\section*{Premises and conventions}

I want the loading of photoacid generator that leaves the most acid at the bottom of a resist film of fixed thickness, exposed with a fixed dose. The loading enters twice: it sets how many molecules can react at the bottom, and it sets how much light the overlying resist removes from the beam. I solve a model with two molecular states and one light mode at arbitrary dose, take its low-dose limit, and then compare that limit with the result for a wider class of films.

The depth $z$ runs from $0$ at the top of the film to $d$ at the bottom. Absorption coefficients are natural ones, so a coefficient $a$ attenuates the photon flux by $e^{-az}$. Absorbances are decadic, $A=ad/\ln 10$. Concentrations are number densities; where I quote one in mol/m$^3$, I have divided by Avogadro's constant. The dose $E$ is the energy per area that has entered the film, counted after the reflection at its top surface. At the vacuum wavelength $\lambda$ it corresponds to the photon fluence $Q=E\lambda/(hc)$, with $h$ Planck's constant and $c$ the speed of light.

My premises are these.
\begin{enumerate}
\item The light is one monochromatic mode that travels downward at normal incidence. It is not scattered, and the substrate returns none of it.
\item A generator molecule is either intact, with absorption cross-section $\sigma$, or converted, with cross-section $\sigma'$ for all its products together. Both cross-sections are constants. Each conversion releases one acid molecule. Before exposure all molecules are intact and have the uniform density $n$. Nothing diffuses and no acid is lost during exposure, so an acid density $H$ leaves an intact density $n-H$.
\item A photon absorbed by an intact molecule converts it at once with a constant probability $\phi$, the quantum yield, and otherwise leaves it intact.
\item The matrix absorbs with a coefficient $a_M\ge 0$ that is independent of loading and dose. Photons absorbed by the matrix make no acid.
\end{enumerate}

Let $T(z,Q)$ be the fraction of the entering flux that reaches depth $z$ at the moment when the fluence has reached $Q$. The Beer--Lambert law and the count of converting absorptions give
\begin{equation}
\frac{\partial T}{\partial z}=-\bigl[\sigma(n-H)+\sigma' H+a_M\bigr]\,T,
\qquad T(0,Q)=1,
\label{eq:light}
\end{equation}
\begin{equation}
\frac{\partial H}{\partial Q}=\phi\,\sigma\,T\,(n-H),
\qquad H(z,0)=0.
\label{eq:rate}
\end{equation}
The absorption coefficient of the generator in the unexposed film is $a_P=\sigma n$. Whenever I vary $a_P$, I do so through $n$, with $\sigma$, $\sigma'$, $\phi$, $a_M$, $d$ and $Q$ held fixed.

\section*{Two states and one mode in closed form}

I need both states and the attenuation of the mode. With a single state there would be no acid to count, and with $T$ set to $1$, Eq.~\eqref{eq:rate} would give an acid density proportional to $n$, which has no maximum. I remove the remaining freedom by taking a uniform matrix and $\sigma'=\sigma$, so that the products absorb as the intact molecule does.

The acid density then cancels from Eq.~\eqref{eq:light}, and the light field is the same throughout the exposure:
\begin{equation}
T(z)=e^{-(a_P+a_M)z}.
\label{eq:T}
\end{equation}
At each depth Eq.~\eqref{eq:rate} is now a linear equation with a constant rate, and its solution is
\begin{equation}
H(z,Q)=n\Bigl\{1-\exp\bigl[-\phi\sigma Q\,e^{-(a_P+a_M)z}\bigr]\Bigr\}.
\label{eq:H}
\end{equation}
I introduce four pure numbers,
\begin{equation}
x=a_Pd,\qquad m=a_Md,\qquad u=\phi\sigma Q,\qquad w=u\,e^{-x-m}.
\label{eq:scaled}
\end{equation}
Here $x$ and $m$ are the optical depths of generator and matrix. The number $u$ measures the dose and does not contain the loading. A molecule at the top survives the exposure intact with probability $e^{-u}$, and one at the bottom with probability $e^{-w}$. Since $n=x/(\sigma d)$, the acid density at the bottom, in units of $1/(\sigma d)$, is
\begin{equation}
y\equiv\sigma d\,H(d,Q)=x\,\bigl(1-e^{-w}\bigr).
\label{eq:y}
\end{equation}

\section*{The low-dose optimum}

I write $H_0$ for the term of Eq.~\eqref{eq:H} that is linear in the fluence:
\begin{equation}
H_0(z)=\phi Q\,a_P\,e^{-(a_P+a_M)z}.
\label{eq:H0}
\end{equation}
At the bottom $H_0(d)=nw$. The inequalities $w-w^2/2\le 1-e^{-w}\le w$, valid for $w\ge0$, bound the error of this linear form:
\begin{equation}
0\le 1-\frac{H(d,Q)}{H_0(d)}\le\frac{w}{2}.
\label{eq:err}
\end{equation}
Because $w\le u$, the condition $u\ll1$ makes the error small at every loading, and this is what I mean by low dose.

In the scaled variables the bottom acid is a product of a factor that belongs to the matrix and a factor that belongs to the generator:
\begin{equation}
H_0(d)=\frac{\phi Q}{d}\;e^{-m}\;x\,e^{-x}.
\label{eq:factor}
\end{equation}
The matrix factor drops out of the logarithmic derivative,
\begin{equation}
\frac{\partial\ln H_0(d)}{\partial x}=\frac{1}{x}-1,
\label{eq:logder}
\end{equation}
which is positive below $x=1$ and negative above it. There is therefore a single maximum, at
\begin{equation}
a_Pd=1,\qquad
A_P=\frac{a_Pd}{\ln 10}=\frac{1}{\ln 10}=0.434,\qquad
n=n_1\equiv\frac{1}{\sigma d},
\label{eq:opt}
\end{equation}
for every value of $m$.

The two terms of Eq.~\eqref{eq:logder} are the two roles of the loading. An increment $\delta n$ raises the number of molecules at the bottom by the fraction $\delta n/n$ and lowers the light that reaches them by the fraction $\sigma d\,\delta n$. Gain and loss balance when $n\sigma d=1$, that is, when a column of cross-section $\sigma$ through the whole film holds one generator molecule on average. The matrix attenuates the light that reaches the bottom by the same factor $e^{-m}$ at every loading, so it appears in neither term.

The matrix does set the height of the maximum. I can write Eq.~\eqref{eq:factor} as
\begin{equation}
H_0(d)=H_{\max}\,g(x),\qquad
H_{\max}=\frac{\phi Q}{d}\,e^{-1-m},\qquad
g(x)=x\,e^{1-x},
\label{eq:shape}
\end{equation}
with $g(1)=1$. The peak value does not contain $\sigma$: a generator with a larger cross-section reaches the same peak with fewer molecules. Equation~\eqref{eq:opt} fixes the generator's share of the absorbance, and the total absorbance of the optimal film is $(1+m)/\ln 10$. Since $H_0$ is proportional to $Q$, the same loading minimises the fluence needed to form a prescribed bottom density $H_r$ within the linear regime, and that least fluence is $e^{1+m}H_rd/\phi$.

To compare the bottom with the film as a whole, I integrate the absorption over depth. The fractions of the entering photons taken by the generator, taken by the matrix and passed to the substrate are
\begin{equation}
f_P=\frac{x}{x+m}\bigl(1-e^{-x-m}\bigr),\qquad
f_M=\frac{m}{x+m}\bigl(1-e^{-x-m}\bigr),\qquad
f_T=e^{-x-m},
\label{eq:budget}
\end{equation}
and they add up to $1$. The depth average of $H_0$ is $\phi Qf_P/d$. The first factor of $f_P$ does not decrease with $x$ and the second increases, so the average acid density has no maximum at finite loading. The profile in Eq.~\eqref{eq:H0} falls with depth, so what $x=1$ maximises is the smallest acid density in the film. The ratio of bottom to top acid is $H_0(d)/H_0(0)=f_T$, which equals $e^{-1-m}$ at the optimum.

\section*{Numbers for a model KrF resist}

I take a film of thickness $d=400$~nm exposed at the KrF wavelength $\lambda=248$~nm. It stands for a hydroxystyrene resist, and all its material parameters are assumed round values: a cross-section $\sigma=0.5$~\AA$^2$, a quantum yield $\phi=0.5$ and a reference matrix coefficient $a_M=0.5~\mu\mathrm{m}^{-1}$. For comparison I also use a transparent matrix and a darker one with an assumed $a_M=2~\mu\mathrm{m}^{-1}$. The three optical depths are $m=0$, $0.200$ and $0.800$. Every number that rests on these parameters is a result of the model and not a property of a real resist.

The optimum needs $a_P=1/d=2.50~\mu\mathrm{m}^{-1}$, a value set by the thickness alone. With the assumed cross-section the loading is $n_1=0.500$~nm$^{-3}$, or 830~mol/m$^3$. The total absorbances of the three optimal films are 0.434, 0.521 and 0.782, and the generator contributes 0.434 to each.

A photon carries 5.00~eV. A dose of 1~mJ/cm$^2$ is then a fluence of 12.5 photons per nm$^2$, which gives $u=0.0312$ and $\phi Q/d=25.9$~mol/m$^3$. Table~\ref{tab:low} lists Eq.~\eqref{eq:factor} at this dose. Its three acid columns differ by the constant factors $e^{-m}$, and each peaks in the row $x=1$.

A darker matrix lowers the maximum but does not move it: all three curves in the figure peak at $A_P=0.434$, where $a_Pd=1$. They show the bottom acid density of Eq.~\eqref{eq:factor} against the generator absorbance for $m=0$, $0.200$ and $0.800$, with $d=400$~nm, $\phi=0.5$ and the dose of 1~mJ/cm$^2$ held fixed. To the left of the peak the gain in molecules outweighs the loss of light at the bottom, and to the right the loss prevails.

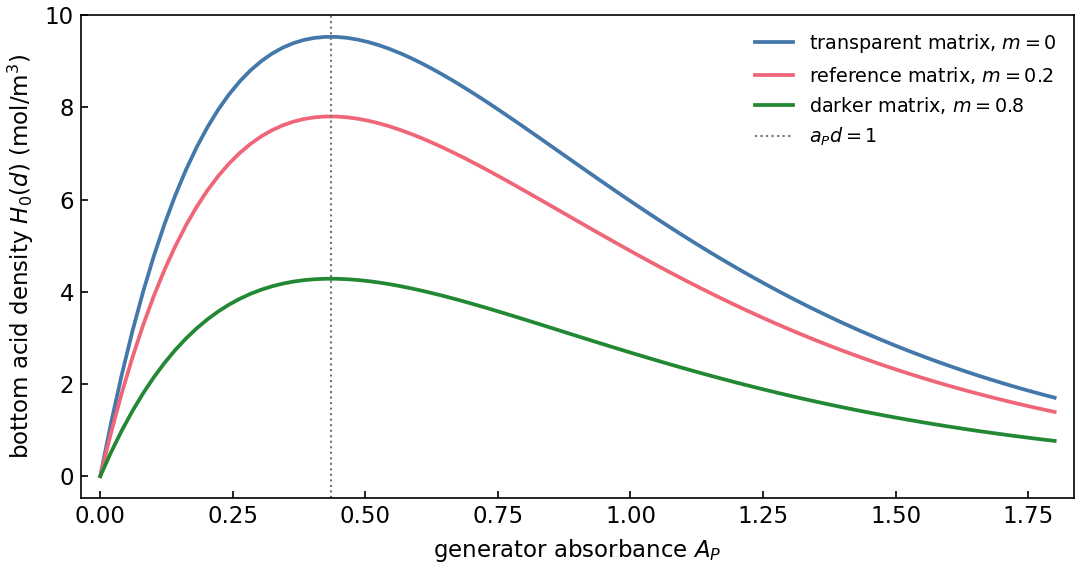

\begin{table}[h]
\centering
\begin{tabular}{cccccc}
\hline
 & & & \multicolumn{3}{c}{$H_0(d)$ in mol/m$^3$}\\
$x$ & $A_P$ & $g(x)$ & $m=0$ & $m=0.200$ & $m=0.800$\\
\hline
$1/4$ & 0.109 & 0.529 & 5.05 & 4.13 & 2.27\\
$1/2$ & 0.217 & 0.824 & 7.86 & 6.43 & 3.53\\
$1$ & 0.434 & 1 & 9.53 & 7.81 & 4.28\\
$2$ & 0.869 & 0.736 & 7.01 & 5.74 & 3.15\\
$4$ & 1.74 & 0.199 & 1.90 & 1.55 & 0.853\\
\hline
\end{tabular}
\caption{Low-dose acid density at the bottom of the model film for a dose of 1~mJ/cm$^2$.}
\label{tab:low}
\end{table}

For the reference matrix at $x=1$, the full solution, Eq.~\eqref{eq:H}, gives 7.769~mol/m$^3$ at the bottom and the linear form gives 7.805~mol/m$^3$. The relative difference is 0.469\%, within the bound $w/2=0.470\%$ of Eq.~\eqref{eq:err}. In this film the generator takes 58.2\% of the photons, the matrix takes 11.6\%, and 30.1\% reach the substrate.

The width of the maximum follows from $g$ and is the same for every matrix. Solving $g(x)=0.9$ gives $x=0.608$ and $x=1.53$, so the bottom acid is at least that fraction of its peak for generator absorbances from 0.264 to 0.665. The lower end gives the more uniform profile: with the reference matrix the ratio of bottom to top acid is 0.446 there, against 0.301 at the optimum and 0.177 at the upper end.

\section*{The optimum at finite dose}

Equation~\eqref{eq:y} lets me follow the maximum beyond the linear regime. Dose and matrix enter it through the single combination $v=u\,e^{-m}$, with $w=v\,e^{-x}$. Using $\partial w/\partial x=-w$, I find
\begin{equation}
\frac{\partial y}{\partial x}=1-e^{-w}-x\,w\,e^{-w}
=w\,e^{-w}\left[\frac{e^{w}-1}{w}-x\right].
\label{eq:dy}
\end{equation}
The function $(e^w-1)/w=\int_0^1e^{wt}\,dt$ increases with $w$ and tends to $1$ as $w\to0$. Since $w$ falls as $x$ grows, the bracket decreases strictly with $x$, from a positive value at $x=0$ toward $-\infty$. It has one zero, which is the maximum. I call its position $x_*$ and use the value $w_*$ of $w$ there as a parameter:
\begin{equation}
x_*=\frac{e^{w_*}-1}{w_*},\qquad v=w_*\,e^{x_*}.
\label{eq:param}
\end{equation}
Both $x_*$ and $v$ increase with $w_*$, and $v$ covers all positive values. Hence $x_*$ exceeds $1$ at every finite dose and increases with $v$. At a fixed dose a darker matrix lowers $v$ and moves the optimum back toward $1$.

For small doses I put $\epsilon=v/e$. The first of Eqs.~\eqref{eq:param} gives $x_*=1+w_*/2+w_*^2/6+O(w_*^3)$, and the second gives $w_*=\epsilon\,e^{1-x_*}=\epsilon-\epsilon^2/2+O(\epsilon^3)$. Together they yield
\begin{equation}
x_*=1+\frac{\epsilon}{2}-\frac{\epsilon^2}{12}+O(\epsilon^3),
\qquad \epsilon=\phi\sigma Q\,e^{-1-m}.
\label{eq:series}
\end{equation}
The matrix is absent from the leading term and first appears in the term linear in the dose.

At 30~mJ/cm$^2$ with the reference matrix, Eq.~\eqref{eq:param} gives $x_*=1.134$, a generator absorbance of 0.493, and the three terms of Eq.~\eqref{eq:series} give $1.134$. Keeping the loading at $x=1$ for this dose still yields 99.1\% of the largest bottom acid density that any loading gives.

\section*{Comparison with the general statement}

I now drop the two simplifications, a uniform matrix and $\sigma'=\sigma$, and keep premises 1 to 4. The products may have any cross-section in the range $0\le\sigma'\le\sigma$, so the film may bleach. The matrix coefficient may vary with depth, and I define $m=\int_0^d a_M\,dz$. The definitions of $x$, $u$ and $w$ are unchanged, and $H_0(d)=nw$ still denotes Eq.~\eqref{eq:factor}. The general statement to be proved is that the bottom acid approaches $H_0(d)$, and its maximum approaches $x=1$, as $u\to0$.

Let $N(Q)=\int_0^dH\,dz$ be the acid formed per area. Integrating Eq.~\eqref{eq:light} over the film gives
\begin{equation}
T(d,Q)=\exp\bigl[-x-m+(\sigma-\sigma')N\bigr].
\label{eq:Tgen}
\end{equation}
By Eqs.~\eqref{eq:light} and \eqref{eq:rate}, $\partial H/\partial Q\le-\phi\,\partial T/\partial z$. Integration over depth gives $dN/dQ\le\phi\,[1-T(d,Q)]\le\phi$, so $N\le\phi Q$. The last term in the exponent of Eq.~\eqref{eq:Tgen} therefore lies between $0$ and $u$, and
\begin{equation}
e^{-x-m}\le T(d,Q)\le e^{-x-m+u}.
\label{eq:Tbound}
\end{equation}
The solution of Eq.~\eqref{eq:rate} at the bottom is $H=n(1-e^{-s})$, with $s=\phi\sigma\int_0^QT(d,Q')\,dQ'$. Integrating Eq.~\eqref{eq:Tbound} over the exposure gives $w\le s\le w\,(e^u-1)/u$.

For an upper bound on $H$ I use $1-e^{-s}\le s$. For a lower bound I use $1-e^{-s}\ge1-e^{-w}$, together with $w\le u$ and the fact that $(1-e^{-w})/w=\int_0^1e^{-wt}\,dt$ decreases with $w$. The result is
\begin{equation}
\frac{1-e^{-u}}{u}\le\frac{H(d,Q)}{H_0(d)}\le\frac{e^{u}-1}{u}.
\label{eq:sandwich}
\end{equation}
Both bounds tend to $1$ as $u\to0$, and neither contains $x$, $m$ or $\sigma'$. Every film of this class thus has the same low-dose bottom acid as the model with the frozen light field.

The bounds also locate the maximum. By the upper one, the bottom acid vanishes as $x\to0$ and as $x\to\infty$; being continuous in $x$, it takes its largest value at some $x_*$. That value is at least the value at $x=1$. I apply the upper bound at $x_*$ and the lower bound at $1$, and obtain $g(x_*)\ge(1-e^{-u})/(e^u-1)=e^{-u}$, or
\begin{equation}
x_*-1-\ln x_*\le u.
\label{eq:bracket}
\end{equation}
The left side is convex and has its minimum, zero, at $x_*=1$. The inequality confines $x_*$ to an interval $[x_-,x_+]$ whose ends are the two roots of $x-1-\ln x=u$, and this interval shrinks to the point $1$ as $u\to0$. That proves the general statement, for any amount and any depth profile of matrix absorption.

\section*{A bleaching film as a check}

The opposite extreme to $\sigma'=\sigma$ is complete bleaching, $\sigma'=0$, which I solve for a transparent matrix. With $\xi=a_Pz$ and the intact fraction $p=1-H/n$, Eqs.~\eqref{eq:light} and \eqref{eq:rate} become $\partial T/\partial\xi=-pT$ and $\partial p/\partial u=-pT$. The functions
\begin{equation}
p=\frac{e^{\xi}}{e^{\xi}+b},\qquad
T=\frac{e^{u}}{e^{\xi}+b},\qquad b=e^u-1,
\label{eq:bleach}
\end{equation}
satisfy both equations, with $p=1$ at $u=0$ and $T=1$ at $\xi=0$. The scaled bottom acid is $y=xb/(e^x+b)$. Its derivative has the sign of $b-(x-1)e^x$, which decreases for $x>0$ and vanishes at
\begin{equation}
x_*=1+W\!\left(\frac{e^u-1}{e}\right)=1+\frac{u}{e}+O(u^2).
\label{eq:lambert}
\end{equation}
Here $W$ is the principal branch of the Lambert function, defined by $W(t)\,e^{W(t)}=t$. The first-order shift is twice that of Eq.~\eqref{eq:series} at $m=0$, while the limit is again $x_*=1$.

Table~\ref{tab:dose} collects the optima from Eqs.~\eqref{eq:param} and \eqref{eq:lambert} with the interval from Eq.~\eqref{eq:bracket}. Every optimum lies inside its interval. At each dose the bleaching film has the largest optimal loading and the darkest matrix the smallest.

\begin{table}[h]
\centering
\begin{tabular}{cccccccc}
\hline
$E$ & & \multicolumn{3}{c}{$x_*$ for $\sigma'=\sigma$} & $x_*$ for $\sigma'=0$ & & \\
(mJ/cm$^2$) & $u$ & $m=0$ & $m=0.200$ & $m=0.800$ & $m=0$ & $x_-$ & $x_+$\\
\hline
1 & 0.0312 & 1.006 & 1.005 & 1.003 & 1.012 & 0.771 & 1.271\\
10 & 0.312 & 1.056 & 1.046 & 1.026 & 1.120 & 0.403 & 2.010\\
30 & 0.936 & 1.162 & 1.134 & 1.075 & 1.387 & 0.171 & 3.052\\
\hline
\end{tabular}
\caption{Optimal optical depth of the generator in the model film at three doses, and the general bounds on it.}
\label{tab:dose}
\end{table}

\section*{The role of a fixed matrix coefficient}

The factorisation in Eq.~\eqref{eq:factor} used premise 4, that $a_M$ does not change with loading. To see what that premise contributes, I let each generator molecule displace a volume $\Omega$ of matrix, so that $a_M=a_{M0}(1-n\Omega)$ for $n\Omega<1$, with $a_{M0}$ the coefficient of the pure matrix. Equation~\eqref{eq:H0} then gives
\begin{equation}
H_0(d)=\frac{\phi Q}{d}\,e^{-a_{M0}d}\;x\,e^{-(1-r)x},
\qquad r=\frac{a_{M0}\Omega}{\sigma}.
\label{eq:displace}
\end{equation}
For $r<1$ the maximum lies at $x=1/(1-r)$, provided that this loading satisfies $n\Omega<1$. The matrix now enters through $r$, the absorption of the displaced matrix relative to that of the molecule which replaces it.

With an assumed $\Omega=0.5$~nm$^3$ and $a_{M0}=0.5~\mu\mathrm{m}^{-1}$, I find $r=0.050$ and an optimal generator absorbance of 0.457, at a generator volume fraction of 0.263. For $a_{M0}=2~\mu\mathrm{m}^{-1}$ the values are $r=0.20$, an absorbance of 0.543 and a volume fraction of 0.312. Setting $\Omega=0$ restores premise 4 and returns the low-dose optimum of premises 1 to 4: $a_Pd=1$, a generator absorbance of 0.434, whatever the matrix absorption.